## Appendix A. The Uhlenbeck–Gropper statistical potential

### A.1 Premises and conventions

1. The particles are identical, nonrelativistic and of mass $m$. They do not interact, so the Hamiltonian is $H=\sum_i \mathbf p_i^2/2m$.
2. Each particle has $\nu=2s+1$ spin states of equal energy and equal chemical potential. For a gas confined to a single spin state, $\nu=1$.
3. State vectors are symmetric (bosons, $\eta=+1$) or antisymmetric (fermions, $\eta=-1$) under the joint exchange of positions and spins. In double signs the upper one refers to bosons.
4. The gas fills a periodic cube of volume $V=L^d$ in $d$ dimensions. It is in grand canonical equilibrium at $\beta=1/k_BT$ and fugacity $z=e^{\beta\mu}$, with $0<z<1$. The limit $L\to\infty$ is taken at fixed $T$ and $z$.

With $n$ the total number density, the thermal wavelength and the degeneracy parameter per spin state are defined as

$$\Lambda=\frac{h}{\sqrt{2\pi mk_BT}},\qquad x=\frac{n\Lambda^d}{\nu}. \tag{A1}$$

The pair correlation function is $g(r)=n_2(r)/n^2$. Here $n_2$ is the mean density of ordered pairs at separation $r=|\mathbf x_1-\mathbf x_2|$, irrespective of spin, that is, the thermal average of

$$\hat n_2=\sum_{i\ne j}\delta(\mathbf x_1-\hat{\mathbf x}_i)\,\delta(\mathbf x_2-\hat{\mathbf x}_j). \tag{A2}$$

The aim is to find the classical pair potential that reproduces $g(r)$ as $x\to0$, and from it the second virial coefficient.

### A.2 The one-particle kernel

The one-particle eigenstates are plane waves $V^{-1/2}e^{i\mathbf k\cdot\mathbf x}$ with energies $\varepsilon_k=\hbar^2k^2/2m$. By (A1), $\beta\varepsilon_k=\Lambda^2k^2/4\pi$. Inserting these states into the position matrix element of the Boltzmann operator gives

$$K(\mathbf r)=\langle\mathbf x+\mathbf r|e^{-\beta\mathbf p^2/2m}|\mathbf x\rangle=\frac1V\sum_{\mathbf k}e^{-\Lambda^2k^2/4\pi}\,e^{i\mathbf k\cdot\mathbf r}.$$

For $L\to\infty$ the sum $V^{-1}\sum_{\mathbf k}$ becomes $\int d^dk/(2\pi)^d$, which factorises into Cartesian components. Completing the square in one component $q$, with conjugate coordinate $y$, yields

$$\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,e^{-\Lambda^2q^2/4\pi+iqy}=\frac1\Lambda\,e^{-\pi y^2/\Lambda^2}.$$

The product of $d$ such factors is

$$K(r)=\Lambda^{-d}\,e^{-\pi r^2/\Lambda^2}. \tag{A3}$$

Tracing over position and spin gives the one-particle partition function $Z_1=\nu VK(0)=\nu V/\Lambda^d$.

### A.3 Exchange of two particles

Let $P$ exchange the positions and spins of two particles. Since $P^2=1$, the operator $(1+\eta P)/2$ projects onto the states allowed by premise 3, and it commutes with $H$. The trace over allowed states can therefore be taken in the unsymmetrised product basis with this projector inserted:

$$Z_2=\frac12\int d^dx_1\,d^dx_2\;D(\mathbf x_1,\mathbf x_2),$$

$$D=\sum_{\sigma_1,\sigma_2}\langle\mathbf x_1\sigma_1,\mathbf x_2\sigma_2|\,e^{-\beta H}(1+\eta P)\,|\mathbf x_1\sigma_1,\mathbf x_2\sigma_2\rangle. \tag{A4}$$

By premises 1 and 2, $e^{-\beta H}$ is a product of one-particle operators that leave the spins unchanged. The term without $P$ therefore contributes $K(0)^2$ for each of the $\nu^2$ spin configurations. The term with $P$ has the ket $|\mathbf x_2\sigma_2,\mathbf x_1\sigma_1\rangle$ and contributes $\eta K(r)^2\delta_{\sigma_1\sigma_2}$, which is nonzero for the $\nu$ configurations with equal spins. Hence

$$D=\nu^2K(0)^2+\eta\nu K(r)^2=\left(\frac{\nu}{\Lambda^d}\right)^2\left[1+\frac{\eta}{\nu}\,e^{-2\pi r^2/\Lambda^2}\right]. \tag{A5}$$

The factor $1/\nu$ is thus the fraction of spin configurations that take part in exchange. The exponent is twice that of (A3) because each of the two particles supplies one kernel.

### A.4 Pair correlation and statistical potential

The grand partition function is $\Xi=1+zZ_1+z^2Z_2+\dots$ In terms of the activity $a=z\nu/\Lambda^d$, the density is

$$n=\frac zV\frac{\partial\ln\Xi}{\partial z}=a+O(z^2).$$

The operator (A2) vanishes on states with fewer than two particles. On two-particle states it commutes with $P$ and has two terms, each of which contributes $D/2$ to the projected trace with $e^{-\beta H}$. Weighting with $z^2/\Xi$ gives $n_2=z^2D+O(z^3)$. In the ratio $n_2/n^2$ the prefactor of (A5) cancels, and the limit $z\to0$ is

$$\boxed{\,g_0(r)=1\pm\frac{1}{2s+1}\,e^{-2\pi r^2/\Lambda^2}\,} \tag{A6}$$

Now consider classical particles with $\nu$ internal states and a pair potential $v(r)$, counted with the phase-space measure $d^dx\,d^dp/h^d$ per particle and the factor $1/N!$ for $N$ particles. Each momentum integral gives $\Lambda^{-d}$, so

$$Z_2^{\rm cl}=\frac12\left(\frac{\nu}{\Lambda^d}\right)^2\int d^dx_1\,d^dx_2\;e^{-\beta v(r)}.$$

The same expansion in $z$ gives this gas the low-density pair correlation $e^{-\beta v(r)}$. The classical and quantum integrands coincide at every separation if $e^{-\beta v}=g_0$, which defines the statistical potential:

$$\boxed{\,v(r)=-k_BT\,\ln\left[1\pm\frac{1}{2s+1}\,e^{-2\pi r^2/\Lambda^2}\right]} \tag{A7}$$

Three properties follow from (A7).

- **Sign.** For bosons $v$ is negative and rises monotonically to zero, so it is attractive. For fermions it is positive and falls monotonically to zero, so it is repulsive.
- **Contact value.** At $r=0$, $v=-k_BT\ln(1+\eta/\nu)$, which is finite for bosons and for fermions with $\nu>1$. For fermions in a single spin state, $g_0=2\pi r^2/\Lambda^2+O(r^4)$, and $v$ diverges as $-k_BT\ln(2\pi r^2/\Lambda^2)$.
- **Range.** The excess $g_0-1$ falls to half its contact value at $r_{1/2}=\Lambda\sqrt{\ln2/2\pi}$. For $r\gg\Lambda$, expansion of the logarithm gives $v\simeq-\eta(k_BT/\nu)\,e^{-2\pi r^2/\Lambda^2}$. At fixed $r>0$, $\beta v$ therefore vanishes in the classical limit $\Lambda\to0$.

The repulsion between fermions ($\nu=1$ and $2$) is compared with the attraction between bosons ($\nu=1$ and $3$) in the figure, which shows $v/k_BT$ from (A7) against $r/\Lambda$. Additional spin states weaken the potential for either statistics, and only the curve for fermions in a single spin state diverges as $r\to0$. All four curves have a range set by $r_{1/2}$ = 0.332 $\Lambda$ and are close to zero at $r=\Lambda$.

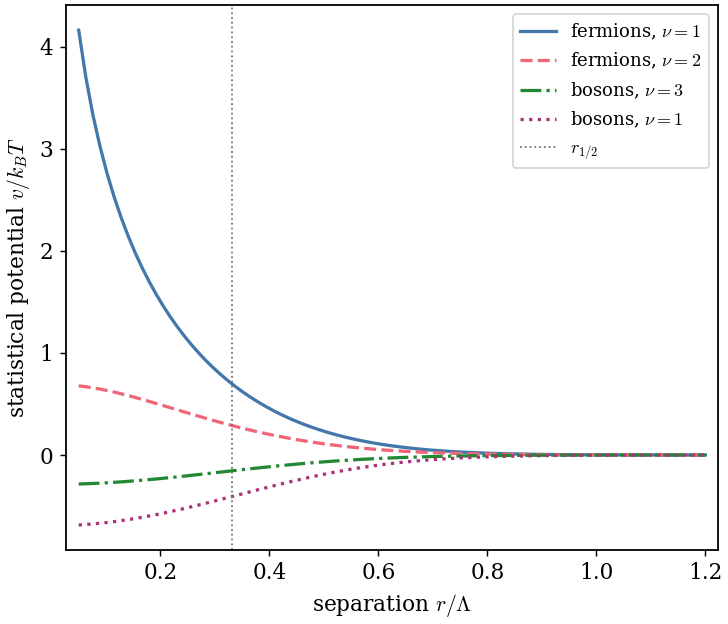

### A.5 The Mayer integral

The pressure $p$ follows from

$$\beta pV=\ln\Xi=zZ_1+z^2\left(Z_2-\tfrac12Z_1^2\right)+O(z^3).$$

The direct term of (A5) contributes $Z_1^2/2$ to $Z_2$ and cancels in the bracket. The exchange term depends on the separation alone, so one position integral gives a factor $V$. With the Mayer function $f=e^{-\beta v}-1=g_0-1$, the result for $L\to\infty$ is

$$\beta p=a+b\,a^2+O(a^3),\qquad b=\frac12\int d^dr\,f(r). \tag{A8}$$

The density is $n=a\,\partial(\beta p)/\partial a=a+2ba^2+O(a^3)$, whose inverse is $a=n-2bn^2+O(n^3)$. Substitution into (A8) gives

$$\beta p=n+Bn^2+O(n^3),\qquad B=-b=-\frac12\int d^dr\,\left(e^{-\beta v}-1\right). \tag{A9}$$

By (A6), $f$ is a Gaussian, and its integral again factorises:

$$\int d^dr\;e^{-2\pi r^2/\Lambda^2}=\left(\int_{-\infty}^{\infty}dy\;e^{-2\pi y^2/\Lambda^2}\right)^d=\frac{\Lambda^d}{2^{d/2}}.$$

The second virial coefficient is therefore

$$\boxed{\,B=\mp\frac{\Lambda^d}{2^{1+d/2}\,(2s+1)}\,},\qquad B\big|_{d=3}=\mp\frac{\Lambda^3}{2^{5/2}\,(2s+1)}. \tag{A10}$$

At given $n$ and $T$, and to this order, exchange lowers the pressure of bosons and raises that of fermions. Since $\Lambda\propto T^{-1/2}$, the magnitude of $B$ scales as $T^{-d/2}$.

### A.6 Corrections at finite density

The range of (A6) and (A9) follows from the Bose and Fermi distributions. For $0<z<1$ the mean occupation of a mode has the convergent expansion

$$\bar n_k=\frac{1}{z^{-1}e^{\beta\varepsilon_k}-\eta}=\sum_{l=1}^\infty\eta^{l-1}z^l\,e^{-l\beta\varepsilon_k}.$$

The Fourier transform of the $l$th exponential is (A3) with $\beta$ replaced by $l\beta$, that is, with $\Lambda^2$ replaced by $l\Lambda^2$. The one-body density matrix per spin state is then

$$G(r)=\int\frac{d^dk}{(2\pi)^d}\,\bar n_k\,e^{i\mathbf k\cdot\mathbf r}=\frac1{\Lambda^d}\sum_{l=1}^\infty\frac{\eta^{l-1}z^l}{l^{d/2}}\,e^{-\pi r^2/l\Lambda^2}. \tag{A11}$$

The density is $n=\nu G(0)$. The pressure follows by expanding the logarithms in $\ln\Xi=-\eta\nu\sum_{\mathbf k}\ln(1-\eta ze^{-\beta\varepsilon_k})$ and integrating term by term:

$$x=\sum_{l=1}^\infty\frac{\eta^{l-1}z^l}{l^{d/2}},\qquad\frac{\beta p\Lambda^d}{\nu}=\sum_{l=1}^\infty\frac{\eta^{l-1}z^l}{l^{1+d/2}}. \tag{A12}$$

Inverting the first series gives $z=x-\eta\,2^{-d/2}x^2+(2^{1-d}-3^{-d/2})x^3+O(x^4)$. Inserting this into the second gives

$$\frac{\beta p}{n}=1-\frac{\eta\,x}{2^{1+d/2}}+\left(\frac1{2^d}-\frac{2}{3^{1+d/2}}\right)x^2+O(x^3). \tag{A13}$$

The term linear in $x$ equals $Bn$ with $B$ from (A10), which confirms the Mayer integral by a second route.

In terms of field operators,

$$n_2=\sum_{\sigma,\sigma'}\left\langle\psi^\dagger_\sigma(\mathbf x_1)\,\psi^\dagger_{\sigma'}(\mathbf x_2)\,\psi_{\sigma'}(\mathbf x_2)\,\psi_\sigma(\mathbf x_1)\right\rangle.$$

Wick's theorem applies because $H-\mu N$ is quadratic in the fields, and particle conservation makes the contractions $\langle\psi\psi\rangle$ vanish. The direct contraction gives $\nu^2G(0)^2$ and the exchange contraction gives $\eta\nu G(r)^2$, so

$$g(r)=1+\frac\eta\nu\left[\frac{G(r)}{G(0)}\right]^2. \tag{A14}$$

The contact value $g(0)=1+\eta/\nu$ thus holds throughout $0<z<1$. For other separations put $u=\pi r^2/\Lambda^2$. The terms $l=1,2$ of (A11) give

$$\frac{G(r)}{G(0)}=e^{-u}+\eta\,2^{-d/2}z\left(e^{-u/2}-e^{-u}\right)+O(z^2).$$

Squaring, and using $\eta^2=1$ and $z=x+O(x^2)$, leads to

$$g(r)=g_0(r)+\frac{2^{1-d/2}\,x}{\nu}\left(e^{-3u/2}-e^{-2u}\right)+O(x^2). \tag{A15}$$

With $w=e^{-u/2}$ the bracket is $w^3-w^4$, whose maximum on $0\le w\le1$ is $27/256$, at $w=3/4$. The first-order correction to $g_0$ therefore lies between zero and

$$\delta=\frac{27}{256}\,\frac{2^{1-d/2}\,x}{\nu}. \tag{A16}$$

Under premises 1–4, the potential (A7) thus reproduces $g(r)$ up to terms of order $x$, and $\beta p/n$ up to terms of order $x^2$.

### A.7 Illustration: sodium-23 vapour just above degeneracy

A neutral $^{23}$Na atom contains 11 protons, 12 neutrons and 11 electrons. This is an even number of fermions, so $\eta=+1$. The vapour is modelled as a three-dimensional ideal gas with atomic mass 22.99 amu and an assumed spin $s$ = 1, whose 3 states are taken to be degenerate and equally populated. The results below are those of this model.

At a temperature of 2.0 × 10⁻⁶ K and a density of 5.0 × 10¹³ cm⁻³, the thermal wavelength is 257 nm and the mean spacing $n^{-1/3}$ is 271 nm. The phase-space density $n\Lambda^3$ is 0.853, which gives $x$ = 0.284. If the onset of degeneracy is defined by $n\Lambda^3=1$, it lies at 1.80 × 10⁻⁶ K, just below the chosen temperature.

The statistical potential is a well of depth $|v(0)|/k_B$ = 5.75 × 10⁻⁷ K, and the half-width $r_{1/2}$ of the excess correlation is 85.5 nm. Solving the first equation of (A12) gives $z$ = 0.257, within the range of premise 4. The table lists $g_0$ from (A6), $v$ from (A7) and the finite-density $g$ from (A14).

| $r/\Lambda$ | $r$ (nm) | $g_0$ | $v/k_BT$ | $g$ |
|---|---|---|---|---|
| 0 | 0 | 1.3333 | −0.288 | 1.3333 |
| 1/4 | 64.4 | 1.2251 | −0.203 | 1.2298 |
| 1/2 | 129 | 1.0693 | −0.0670 | 1.0763 |
| 1 | 257 | 1.0006 | −6.22 × 10⁻⁴ | 1.0013 |

At each tabulated separation $g_0$ is within one percent of $g$. The difference at $r=\Lambda/2$ is 0.0070, and the first-order maximum (A16) is $\delta$ = 0.0071.

Equation (A10) gives $B$ = −1.01 × 10⁻¹⁵ cm³, so the statistical potential predicts $\beta p/n=1+Bn$ = 0.94972. The $x^2$ term of (A13) is −2.7 × 10⁻⁴, and the series (A12) give $\beta p/n$ = 0.94945. Exchange therefore lowers the pressure of the model vapour by 5.06 percent from the classical value, and the Mayer integral of the statistical potential accounts for 99.5 percent of this reduction.